\appendix
\section{Sensing budget and page balance of Gray mappings}

A memory cell stores $b\ge 1$ bits in one of $2^b$ threshold-voltage levels. The levels are numbered $\ell=0,1,\dots,M$ in order of rising threshold voltage, with
\begin{equation}
M=2^b-1 .
\label{eq:M}
\end{equation}
A mapping assigns to each level a word of $b$ bits, and different levels receive different words. Since there are as many words as levels, each word occurs once. The bit of level $\ell$ that belongs to page $j$ is written $B_{\ell j}\in\{0,1\}$, with $j=0,\dots,b-1$. A page consists of the bits with the same $j$ in all cells of one word line. The mapping is a Gray mapping if the words of any two neighbouring levels differ in exactly one bit. The symbol $\oplus$ denotes addition modulo 2.

A sense applies one reference voltage to the whole word line and returns one binary outcome per cell. Reference $R_k$, with $k=1,\dots,M$, lies between levels $k-1$ and $k$. Its outcome is $c_k=1$ if the threshold voltage of the cell lies above $R_k$, and $c_k=0$ otherwise. In Problems 1 to 4 the levels do not overlap, so that
\begin{equation}
c_k(\ell)=1 \ \mbox{ for } k\le \ell,\qquad c_k(\ell)=0 \ \mbox{ for } k>\ell .
\label{eq:c}
\end{equation}
The word line may contain cells in all levels, and the outcomes of the senses are the sole information about the cells.

\subsection*{Problem 1: The references that a page needs}

Let $T_j$ be the set of those $k$ for which $B_{k-1,j}\ne B_{kj}$. Show that page $j$ can be read with the references in $T_j$, and that none of them can be left out. Express their number $n_j$ through the bits.

\paragraph{Solution.}
Start at level 0, where the page bit is $B_{0j}$, and move up to level $\ell$. The bit changes at each boundary $k\le\ell$ that belongs to $T_j$, and it keeps its value at every other boundary. By Eq.~(\ref{eq:c}) the boundaries passed on the way are those with $c_k(\ell)=1$. Hence
\begin{equation}
B_{\ell j}=B_{0j}\oplus\bigoplus_{k\in T_j}c_k(\ell) .
\label{eq:parity}
\end{equation}
The right-hand side contains the outcomes for the references in $T_j$ and the known constant $B_{0j}$. These references therefore suffice.

For the converse, suppose that some $k\in T_j$ is not sensed. Levels $k-1$ and $k$ differ in the outcome $c_k$ and agree in all other outcomes, as Eq.~(\ref{eq:c}) shows. A cell in level $k-1$ and a cell in level $k$ then return the same record, whatever the order of the senses. This remains true if later references are chosen after earlier outcomes are known, because each reference acts on both cells. The two cells would be assigned the same bit, although their bits on page $j$ differ. Each reference in $T_j$ is therefore necessary.

The square of the difference of two bits is 1 if they differ and 0 if they agree. The number of references of page $j$ is thus
\begin{equation}
n_j=\sum_{k=1}^{M}\left(B_{kj}-B_{k-1,j}\right)^2 .
\label{eq:nj}
\end{equation}
Each word occurs once, so both bit values occur on every page. The page bit must change somewhere, which gives $n_j\ge 1$.

\subsection*{Problem 2: The sensing budget}

Find the sum of the $n_j$ over all pages for a Gray mapping. Show that any other mapping has a larger sum, and evaluate the sum for natural binary counting.

\paragraph{Solution.}
Sum Eq.~(\ref{eq:nj}) over the pages and exchange the two sums:
\begin{equation}
\sum_{j=0}^{b-1}n_j=\sum_{k=1}^{M}h_k,\qquad
h_k=\sum_{j=0}^{b-1}\left(B_{kj}-B_{k-1,j}\right)^2 .
\label{eq:exchange}
\end{equation}
Here $h_k$ is the number of bits in which the words of levels $k-1$ and $k$ differ. Different levels have different words, so $h_k\ge 1$ for every $k$. Therefore
\begin{equation}
\sum_{j=0}^{b-1}n_j\ \ge\ M=2^b-1 .
\label{eq:budget}
\end{equation}
Equality requires $h_k=1$ at each of the $M$ boundaries, and this is the definition of a Gray mapping. For every Gray mapping the budget is $2^b-1$, and for every other mapping it is larger.

In a Gray mapping each boundary belongs to one page. The sets $T_j$ are then disjoint and together contain all references. Reading the $b$ pages one after another applies each reference once.

In natural binary counting, $B_{\ell j}$ is the digit of weight $2^j$ in the number $\ell$. Let $2^m$ be the largest power of two that divides $k$. In the step from $k-1$ to $k$ the digits of weight $2^0,\dots,2^m$ change, and the higher digits stay. The digit of weight $2^j$ thus changes if and only if $2^j$ divides $k$. Among $1,\dots,2^b-1$ there are $2^{b-j}-1$ multiples of $2^j$, so
\begin{equation}
n_j^{\mathrm{bin}}=2^{b-j}-1,\qquad
\sum_{j=0}^{b-1}n_j^{\mathrm{bin}}=2^{b+1}-2-b .
\label{eq:binary}
\end{equation}
The excess over the Gray budget is $2^b-1-b$. It vanishes for $b=1$ and equals 1 for $b=2$ and 4 for $b=3$.

\subsection*{Problem 3: Bounds on the slowest page}

Let $n_{\max}$ be the largest of the $n_j$ of a Gray mapping. Show that
\begin{equation}
\left\lceil\frac{2^b-1}{b}\right\rceil\ \le\ n_{\max}\ \le\ 2^{b-1} ,
\label{eq:bounds}
\end{equation}
where $\lceil y\rceil$ is the smallest integer not below $y$. Show also that for $b\ge 2$ the pages cannot all have the same number of references.

\paragraph{Solution.}
None of the $b$ numbers $n_j$ exceeds $n_{\max}$, so their sum is at most $b\,n_{\max}$. With the budget of Problem 2 this gives
\begin{equation}
b\,n_{\max}\ge 2^b-1 .
\label{eq:pigeon}
\end{equation}
Division by $b$ shows that $n_{\max}$ is not below $(2^b-1)/b$. Since $n_{\max}$ is an integer, it is not below the next integer either, which is the left-hand inequality.

For the right-hand inequality, suppose that two successive boundaries $k$ and $k+1$ belong to the same page. In a Gray mapping one bit changes at each of them, and here it is the same bit. After two changes it has its old value again, so levels $k-1$ and $k+1$ have the same word. This contradicts the premise that different levels have different words. No set $T_j$ therefore contains two successive integers.

Now divide the boundaries into the pairs $\{1,2\},\{3,4\},\dots,\{M-2,M-1\}$ and the single element $\{M\}$. This is possible because $M$ is odd. There are $(M-1)/2+1=2^{b-1}$ such groups, and $T_j$ contains at most one element of each. Hence $n_j\le 2^{b-1}$ for every page.

Equal numbers on all pages would require $b\,n_j=2^b-1$, so $b$ would divide $2^b-1$. Let $b\ge 2$ and let $p$ be the smallest prime factor of $b$. Then $p$ divides $2^b-1$, which is odd, so $p$ is odd. Fermat's little theorem, valid because $p$ is a prime that does not divide 2, gives
\begin{equation}
2^{p-1}\equiv 1 \pmod p,\qquad 2^{b}\equiv 1 \pmod p .
\label{eq:fermat}
\end{equation}
The smallest positive exponent $r$ with $2^r\equiv 1$ modulo $p$ divides both $p-1$ and $b$. Every prime factor of $p-1$ is smaller than $p$, while no prime factor of $b$ is. The numbers $p-1$ and $b$ thus have no common factor above 1, and $r=1$. This would mean $2\equiv 1$ modulo $p$, which is impossible. For $b\ge 2$ at least two pages therefore differ in their number of references.

\subsection*{Problem 4: Mappings that reach the bounds}

(a) Let $\beta_j(\ell)$ be the binary digit of weight $2^j$ in $\ell$. Show that
\begin{equation}
B_{\ell j}=\beta_j(\ell)\oplus\beta_{j+1}(\ell)
\label{eq:reflected}
\end{equation}
is a Gray mapping that reaches the upper bound in Eq.~(\ref{eq:bounds}) for every $b$. (b) Give a three-bit Gray mapping that reaches the lower bound.

\paragraph{Solution.}
(a) The digit $\beta_b(\ell)$ is zero for all levels. Adding Eq.~(\ref{eq:reflected}) modulo 2 over the pages $j,j+1,\dots,b-1$ cancels the intermediate digits and leaves
\begin{equation}
\beta_j(\ell)=B_{\ell j}\oplus B_{\ell,j+1}\oplus\dots\oplus B_{\ell,b-1} .
\label{eq:inverse}
\end{equation}
The word thus determines the level, and different levels have different words.

Consider the step from $k-1$ to $k$, and let $2^m$ again be the largest power of two that divides $k$. The digits $\beta_0,\dots,\beta_m$ change and the higher ones stay. For $j<m$ both terms in Eq.~(\ref{eq:reflected}) change, so their sum stays. For $j>m$ neither term changes. For $j=m$ one term changes and the other does not, so the bit changes. One bit changes at each boundary, and the mapping is a Gray mapping.

Page $j$ owns the boundaries $k=2^j(2s+1)$ with integer $s\ge 0$, that is, the odd multiples of $2^j$. Below $2^b$ there are
\begin{equation}
n_j=2^{b-1-j}
\label{eq:refcount}
\end{equation}
of them. The sum over $j$ is $2^b-1$, as the budget demands. Page 0 has $2^{b-1}$ references, which is the upper bound. For $b=3$ the three pages use 4, 2 and 1 references.

(b) For $b=3$ the lower bound is $\lceil 7/3\rceil=3$. Start from the word 111 and change the bits in the order
\begin{equation}
0,\ 1,\ 2,\ 1,\ 0,\ 1,\ 2 ,
\label{eq:order}
\end{equation}
where the leftmost bit belongs to page 0. The words of levels 0 to 7 become
\begin{equation}
111,\ 011,\ 001,\ 000,\ 010,\ 110,\ 100,\ 101 .
\label{eq:words}
\end{equation}
All eight words occur once, and neighbours differ in one bit by construction. Counting the entries in Eq.~(\ref{eq:order}) gives $n_0=2$, $n_1=3$ and $n_2=2$. The slowest page uses 3 references, which is the lower bound.

The mappings of parts (a) and (b) have the same budget of 7 references. The choice between them moves references from one page to another and reduces the slowest page from 4 senses to 3.

\subsection*{Problem 5: Budgets of read time and of bit errors}

(a) Let a page read take a fixed time $t_0$ and a time $t_s$ for each sense. Find the mean read time over the $b$ pages of a Gray mapping, each page being read equally often, and a lower bound on the longest read time. (b) Let all levels be equally occupied. A cell is misread as its upper neighbour with probability $q$ and as its lower neighbour with probability $q$, where the neighbour exists, and no other misreading occurs. Find the bit error probability $p_j$ of page $j$ and the sum over the pages.

\paragraph{Solution.}
(a) With the smallest sufficient set of references, page $j$ takes the time
\begin{equation}
t_j=t_0+n_jt_s .
\label{eq:time}
\end{equation}
The mean over the pages follows from the budget, and the longest time from the lower bound on $n_{\max}$:
\begin{equation}
\frac1b\sum_{j=0}^{b-1}t_j=t_0+\frac{2^b-1}{b}\,t_s,\qquad
t_{\max}\ge t_0+\left\lceil\frac{2^b-1}{b}\right\rceil t_s .
\label{eq:meantime}
\end{equation}
The mean is the same for all Gray mappings with the same $b$, $t_0$ and $t_s$. Since $t_{\max}=t_0+n_{\max}t_s$, a Gray mapping with a smaller $n_{\max}$ has a shorter longest read time at this fixed mean.

(b) Two misreadings cross boundary $k$: that of level $k-1$ as level $k$, and that of level $k$ as level $k-1$. Each level is occupied with probability $2^{-b}$, so the two together have the probability $2q/2^b$. They falsify the bit of the page that owns the boundary and leave the other pages correct. Page $j$ owns $n_j$ boundaries, hence
\begin{equation}
p_j=\frac{2q}{2^b}\,n_j,\qquad
\sum_{j=0}^{b-1}p_j=2q\left(1-2^{-b}\right) .
\label{eq:errors}
\end{equation}
In this model the bit errors are distributed over the pages in the same proportion as the references. A Gray mapping can shift errors between pages, but it cannot change their sum.

\subsection*{Problem 6: Two-bit NAND with a 1-2 mapping}

A model two-bit NAND cell stores a lower and an upper page. The words of levels 0 to 3, written with the upper bit first, are
\begin{equation}
11,\ 01,\ 00,\ 10 .
\label{eq:mlc}
\end{equation}
(a) Find the references of both pages and show that every two-bit Gray mapping has the same page balance. (b) Find the read times for an assumed fixed time $t_0=10~\mu$s and an assumed sense time $t_s=20~\mu$s. (c) Let the threshold voltages in each level follow a normal distribution with an assumed standard deviation $\sigma=0.25$~V, and let the mean values be spaced by an assumed $\Delta=1.0$~V. The references lie midway between the mean values, the levels are equally occupied, and the threshold voltage of a cell does not change during a read. Find the bit error probabilities of both pages without the restriction to neighbouring levels.

\paragraph{Solution.}
(a) The lower bits of levels 0 to 3 are 1, 1, 0, 0, and the upper bits are 1, 0, 0, 1. The lower bit changes at boundary 2, and the upper bit changes at boundaries 1 and 3. Equation~(\ref{eq:parity}) gives the read rules
\begin{equation}
B_{\mathrm L}=1\oplus c_2,\qquad B_{\mathrm U}=1\oplus c_1\oplus c_3 .
\label{eq:rules}
\end{equation}
The numbers of references are $n_{\mathrm L}=1$ and $n_{\mathrm U}=2$. Their sum is $2^2-1=3$, in agreement with the budget.

For $b=2$ the two bounds in Eq.~(\ref{eq:bounds}) coincide:
\begin{equation}
\left\lceil\frac{3}{2}\right\rceil=2\ \le\ n_{\max}\ \le\ 2^{1}=2 .
\label{eq:forced}
\end{equation}
In every two-bit Gray mapping one page therefore uses 2 references, and the budget leaves 1 for the other. The page with 2 references cannot own successive boundaries, so it owns boundaries 1 and 3. The 1-2 balance is forced, and the remaining freedom lies in the naming of the pages and in the word of level 0. The slowest page needs 2 senses, which is the least number that the budget permits.

(b) Equation~(\ref{eq:time}) gives $t_{\mathrm L}=t_0+t_s=30~\mu$s for the lower page and $t_{\mathrm U}=t_0+2t_s=50~\mu$s for the upper page. The mean is $t_0+3t_s/2=40~\mu$s. Natural binary counting has pages with 1 and 3 references by Eq.~(\ref{eq:binary}). Its slower page would take $t_0+3t_s=70~\mu$s with the same assumed times.

(c) Measure voltages from the mean value of the level in units of $\sigma$. The nearest reference then lies at the distance
\begin{equation}
d=\frac{\Delta}{2\sigma}=2 ,
\label{eq:d}
\end{equation}
and farther references lie at $3d$ and $5d$. The probability that a normally distributed threshold voltage exceeds its mean value by more than $y$ standard deviations is
\begin{equation}
Q(y)=\frac{1}{\sqrt{2\pi}}\int_y^\infty e^{-x^2/2}\,dx .
\label{eq:Q}
\end{equation}

The lower page is misread if the threshold voltage lies on the wrong side of $R_2$. This reference is at the distance $3d$ from levels 0 and 3 and at the distance $d$ from levels 1 and 2. Averaging over the four levels gives
\begin{equation}
p_{\mathrm L}=\frac{Q(d)+Q(3d)}{2} .
\label{eq:pL}
\end{equation}

The upper bit is read as 0 if the threshold voltage lies between $R_1$ and $R_3$, and as 1 otherwise. A cell in level 0 is misread if it lies between $d$ and $5d$ above its mean value, with probability $Q(d)-Q(5d)$. A cell in level 1 is misread if it lies more than $d$ below or more than $3d$ above its mean value, with probability $Q(d)+Q(3d)$. By reflection, level 3 contributes as level 0 does, and level 2 as level 1 does. The average is
\begin{equation}
p_{\mathrm U}=\frac{2Q(d)+Q(3d)-Q(5d)}{2} .
\label{eq:pU}
\end{equation}

The ratio of the two error probabilities follows by division:
\begin{equation}
\frac{p_{\mathrm U}}{p_{\mathrm L}}=2-\frac{Q(3d)+Q(5d)}{Q(d)+Q(3d)} .
\label{eq:ratio}
\end{equation}
Setting $Q(3d)$ and $Q(5d)$ to zero and $Q(d)=q$ returns Eq.~(\ref{eq:errors}) with the ratio $n_{\mathrm U}/n_{\mathrm L}=2$. Since $Q$ is positive, misreadings across more than one boundary lower the ratio below 2.

The standard deviation $\sigma$ is varied in the plot of $p_{\mathrm U}/p_{\mathrm L}$, with the spacing held at $\Delta=1.0$~V. For narrow distributions the ratio is indistinguishable from the neighbour-only value 2, and it falls as the distributions broaden, reaching 1.81 at $\sigma=\Delta$.

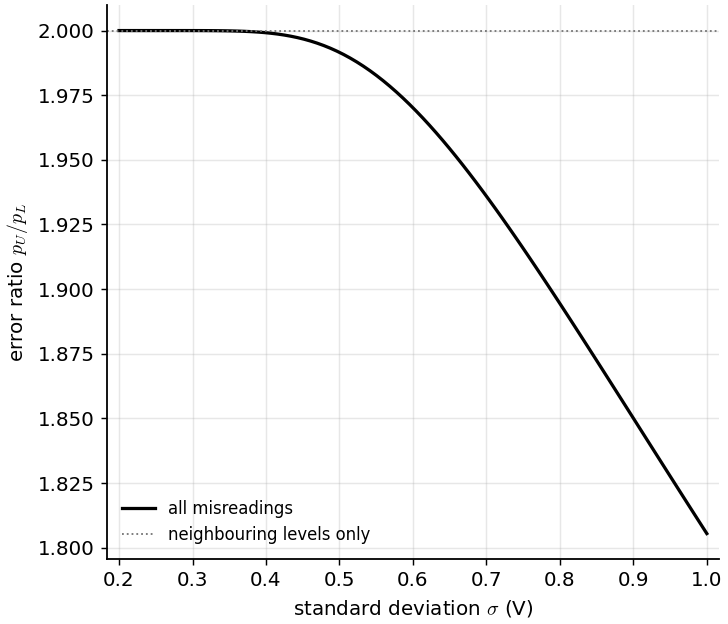

For the assumed $\sigma$ and $\Delta$ the model gives $p_{\mathrm L}=0.0114$ and $p_{\mathrm U}=0.0228$. The ratio falls short of 2 by $4.3 \times 10^{-8}$. In this model cell the upper page thus carries two of the three references, and its bit error probability is twice that of the lower page up to this small difference.